# Largest particle size that leaves no radial crack

A hard particle caught between a polishing pad and a wafer is pressed into the wafer by the pad. Its load is capped, because the pad can sink around the particle no further than the wafer surface. The cap grows as the square of the particle radius, whereas the load that starts a radial crack does not depend on that radius. Equating the two loads gives a critical radius $R_c$.

## Premises and conventions

1. **Particle.** It is rigid and has total height $2R$. The side facing the pad is spherical with radius $R$. The side facing the wafer ends in a sharp corner. "Size" means the radius $R$; the diameter is $2R$.
2. **Pad.** It is a flat, linear elastic half-space with Young's modulus $E_p$ and Poisson ratio $\nu_p$. Its contact with the particle has neither friction nor adhesion. Since the particle is rigid, the contact modulus is
$$E^*=\frac{E_p}{1-\nu_p^2}.$$
This is a modulus of the pad, not of the wafer.
3. **Wafer contact.** The corner makes a plastic contact of projected radius $a$. The hardness $H$ is defined as load divided by projected contact area.
4. **Crack.** A radial crack is a semicircle of radius $c$ (a half-penny), perpendicular to the surface and centred on the contact. It grows when its stress intensity factor $K$ exceeds the toughness $K_{Ic}$. Starter flaws that reach the contact edge are taken to be present.
5. **Loading.** The force $P$ is normal to the wafer, and $P$ denotes its peak value. Sideways force is set to zero.

## Step 1: the load that the pad can supply

Let a rigid axisymmetric body with profile $f(r)$, $f(0)=0$, sink a depth $\delta$ into the pad and touch it over a circle of radius $b$. For a smooth convex profile, Sneddon's solution of the linear elastic half-space, written with $r=b\sin t$, reads
$$\delta=b\int_0^{\pi/2} f'(b\sin t)\,dt,\qquad P=2E^*b^2\int_0^{\pi/2}\sin^2 t\; f'(b\sin t)\,dt .$$

Near its lowest point a sphere has the profile $f=r^2/(2R)$, so $f'(b\sin t)=(b/R)\sin t$. The two integrals needed are $\int_0^{\pi/2}\sin t\,dt=1$ and $\int_0^{\pi/2}\sin^3t\,dt=2/3$. Hence
$$\delta=\frac{b^2}{R},\qquad P=\frac{4E^*b^3}{3R}.$$
Eliminating $b=\sqrt{R\delta}$ gives Hertz's law,
$$P=\tfrac43E^*\sqrt R\,\delta^{3/2}.$$

The parabolic profile requires $b\ll R$. The model continues this force law to larger depths as an assumed load law of the pad. Step 6 replaces the parabola by the full spherical profile and finds what this changes.

Let the corner penetrate the wafer by a depth $d$, and let the undeformed level of the pad stand at a height $g\ge0$ above the wafer. The height of the particle is then shared out as
$$2R=\delta+g+d .$$
It follows that $\delta\le 2R$. Since $P$ increases with $\delta$, the load cannot exceed its value at $\delta=2R$:
$$P_{\max}=\tfrac43E^*\sqrt R\,(2R)^{3/2}=\beta E^*R^2,\qquad \beta=\frac{8\sqrt2}{3}=3.77.$$

The threshold below uses this full load, which means $g=0$ and $d=0$. A nonzero $d$ lowers the load, so a particle found safe at $P_{\max}$ stays safe.

## Step 2: the plastic contact radius

By the definition of hardness,
$$P=\pi a^2H\quad\Longrightarrow\quad a=\sqrt{\frac{P}{\pi H}} .$$
The sharp corner is what justifies this step. It lets the wafer yield at any load, so that the mean contact pressure is $H$ whatever the radius $R$ of the side that faces the pad.

## Step 3: the stress intensity of the half-penny crack

The plastic zone under the corner wedges the crack open. First consider a full circular crack of radius $c$ in an infinite elastic solid, opened by a pressure $p(r)$ on its faces. Its stress intensity factor is
$$K=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{r\,p(r)}{\sqrt{c^2-r^2}}\,dr .$$

Let the pressure be uniform over a central disc of radius $sc$, with $s<1$, and let its total force be $F_0$. Then $p=F_0/(\pi s^2c^2)$, and the integral yields
$$K=\frac{F_0}{(\pi c)^{3/2}}\;\frac{2\left(1-\sqrt{1-s^2}\right)}{s^2}.$$
As $s\to0$ the last fraction tends to 1. A concentrated wedging force therefore gives
$$K=\frac{F_0}{(\pi c)^{3/2}} .$$

A half-penny crack carrying a force $F$ corresponds to one half of a full crack carrying $F_0=2F$. The free surface changes the result by a factor $m$. For a concentrated force, $c$ is the one length in the problem, so $m$ at a given point of the crack front does not depend on $c$:
$$K=\frac{2mF}{(\pi c)^{3/2}} .$$

The force $F$ follows from similarity. A sharp corner produces plastic zones of the same shape at every load. The zone radius is then $\lambda a$, and the mean wedging pressure is $\eta H$, with $\lambda$ and $\eta$ independent of load. On the half-disc cut by the crack plane this gives
$$F=\frac{\pi(\lambda a)^2}{2}\,\eta H=\frac{\eta\lambda^2}{2}\,P .$$
Substitution yields the half-penny law,
$$K=\frac{\chi P}{c^{3/2}},\qquad \chi=\frac{m\eta\lambda^2}{\pi^{3/2}} .$$
The coefficient $\chi$ has no dimension.

## Step 4: the onset criterion and the critical load

At fixed $P$, the stress intensity falls as the crack lengthens. A growing crack therefore stops where $K=K_{Ic}$, at the length
$$c_{\rm eq}=\left(\frac{\chi P}{K_{Ic}}\right)^{2/3}.$$

A radial crack is counted as left behind when it extends beyond the plastic contact, that is, when $c_{\rm eq}>a$. Because $K$ decreases with $c$, this is the same as $K(c=a)>K_{Ic}$. The criterion continues the half-penny law, with the same $\chi$, down to $c=a$. That continuation is a premise of the model, since the law was derived for a concentrated force.

Insert the contact radius from Step 2:
$$K(a)=\chi P\left(\frac{\pi H}{P}\right)^{3/4}=\chi(\pi H)^{3/4}P^{1/4}.$$
This increases with load. Setting it equal to $K_{Ic}$ and taking the fourth power gives the critical load,
$$P_c=\frac{K_{Ic}^4}{\chi^4(\pi H)^3}.$$
The contact radius at this load is
$$a_c=\sqrt{\frac{P_c}{\pi H}}=\left(\frac{K_{Ic}}{\chi\pi H}\right)^2 .$$
Neither $P_c$ nor $a_c$ contains a property of the pad or the radius of the particle.

## Step 5: the critical particle radius

No radial crack is left if the largest load that the pad can supply does not exceed $P_c$:
$$\beta E^*R^2\le\frac{K_{Ic}^4}{\chi^4(\pi H)^3}.$$
Both sides are positive, so the square root preserves the inequality. The largest radius that satisfies it is
$$\boxed{R_c=\frac{K_{Ic}^2}{\chi^2(\pi H)^{3/2}\sqrt{\beta E^*}}},\qquad \beta=\frac{8\sqrt2}{3}.$$

The dimensions agree. The numerator has the dimension pressure squared times length, and the denominator has the dimension pressure squared.

Three consequences follow.

**Pad stiffness.** With the wafer and the corner shape unchanged, $R_c\propto (E^*)^{-1/2}$. A pad with one quarter of the modulus doubles the tolerable radius.

**Small changes.** For small independent changes,
$$\frac{dR_c}{R_c}=2\frac{dK_{Ic}}{K_{Ic}}-2\frac{d\chi}{\chi}-\frac32\frac{dH}{H}-\frac12\frac{dE^*}{E^*}.$$
A given relative error in toughness therefore enters the critical radius doubled.

**Crack length above the threshold.** From Step 4,
$$\frac{c_{\rm eq}}{a}=\left(\frac{K(a)}{K_{Ic}}\right)^{2/3}=\left(\frac{P}{P_c}\right)^{1/6}.$$
At full pad load $P/P_c=(R/R_c)^2$, so
$$\frac{c_{\rm eq}}{a}=\left(\frac{R}{R_c}\right)^{1/3}.$$
The contact radius $a$ is itself proportional to $R$ at full load. The crack length therefore grows as $R^{4/3}$.

## Step 6: the full spherical profile

At $\delta=2R$ the parabolic profile gives a contact radius $b=\sqrt2\,R$, which is larger than the sphere. The full profile $f=R-\sqrt{R^2-r^2}$ removes this mismatch. With $u=b/R<1$, the two integrals of Step 1 become
$$\frac{\delta}{R}=u\,\operatorname{artanh}u,\qquad \frac{P}{E^*R^2}=(1+u^2)\operatorname{artanh}u-u .$$

The condition $\delta=2R$ now reads $u\,\operatorname{artanh}u=2$. Its solution is $u=0.968$, and the load coefficient becomes $\beta_s=3.03$ in place of $\beta=3.77$. Since $R_c\propto\beta^{-1/2}$, the critical radius is multiplied by
$$\sqrt{\beta/\beta_s}=1.11 .$$
The parabolic law thus gives the smaller and more cautious limit of the two. Both calculations treat the pad as linear elastic at full depth, so this comparison tests the profile and not the linearity.

## Numerical illustration: a carbide wafer and diamond abrasive

Take a model silicon carbide wafer polished with diamond particles on a polymer pad. The following parameters are assumed:

| Quantity | Assumed value |
|---|---|
| Wafer hardness $H$ | 25 GPa |
| Wafer toughness $K_{Ic}$ | 3 MPa m$^{1/2}$ |
| Crack coefficient $\chi$ | 0.07 |
| Pad Young's modulus $E_p$ | 100 MPa |
| Pad Poisson ratio $\nu_p$ | 0.3 |

**Pad modulus.** The contact modulus is $E^*=E_p/(1-\nu_p^2)=110$ MPa.

**Rigidity of the diamond.** The elastic constants of diamond at 300 K are $C_{11}=1079$ GPa, $C_{12}=124$ GPa and $C_{44}=578$ GPa (compiled values, Ioffe Institute). Treat the particle as isotropic with the Voigt averages $B=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$. Its contact modulus is then
$$M=\frac{4G(3B+G)}{3B+4G}=1150\ \text{GPa}.$$
In Hertz's law for two elastic bodies the compliances add, so $1/E^*$ becomes $1/E^*+1/M$. This multiplies $R_c$ by $\sqrt{1+E^*/M}$, a relative increase of 4.8 × 10⁻⁵. The rigid-particle premise therefore changes the result by less than one part in a thousand.

**Critical contact and load.** The values of $H$, $K_{Ic}$ and $\chi$ give
$$a_c=\left(\frac{K_{Ic}}{\chi\pi H}\right)^2=0.298\ \mu\text{m},\qquad P_c=\pi a_c^2H=6.96\ \text{mN}.$$

**Critical size.** Equating $P_c$ to the full pad load gives
$$R_c=\sqrt{\frac{P_c}{\beta E^*}}=4.10\ \mu\text{m},$$
or a diameter of 8.20 µm.

The particle radius $R$ is varied in the plot of the full pad load, with $E^*=110$ MPa, $H=25$ GPa, $K_{Ic}=3$ MPa m$^{1/2}$ and $\chi=0.07$ held fixed. For the parabolic profile the load rises as $R^2$ and meets the constant critical load $P_c$ at $R_c$, so smaller particles leave no radial crack. The full spherical profile of Step 6 gives a lower load at every radius and reaches $P_c$ only at 4.57 µm.

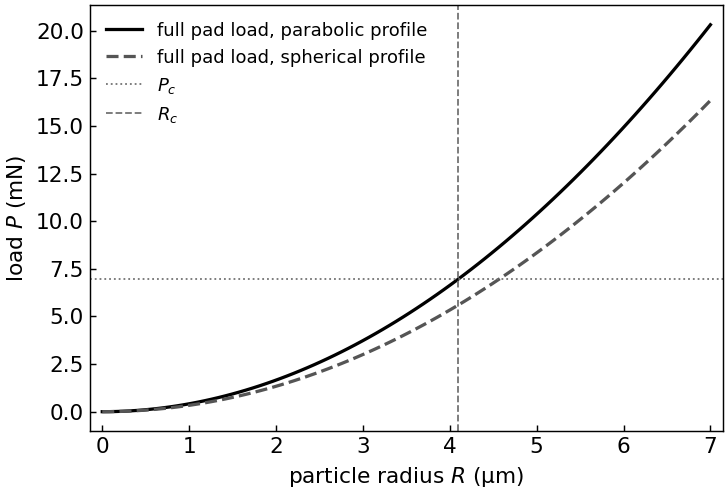

**Effect of corner depth.** Suppose that the corner penetrates the wafer by a depth equal to its contact radius, $d=a_c$. The pad depth is then $2R-a_c$. With $x=R/R_c$ and $e=a_c/(2R_c)$, the threshold condition becomes $x^{1/2}(x-e)^{3/2}=1$. Its root is $x=1.03$, which moves the critical radius to 4.21 µm.

**An oversize particle.** A particle of radius $2R_c$ at full pad load makes a contact of radius 0.596 µm. Its radial crack stops at $c_{\rm eq}=2^{1/3}a=0.750$ µm, outside the contact. For this model wafer and pad, the largest particle radius that leaves no radial crack at full pad load is $R_c=4.10$ µm.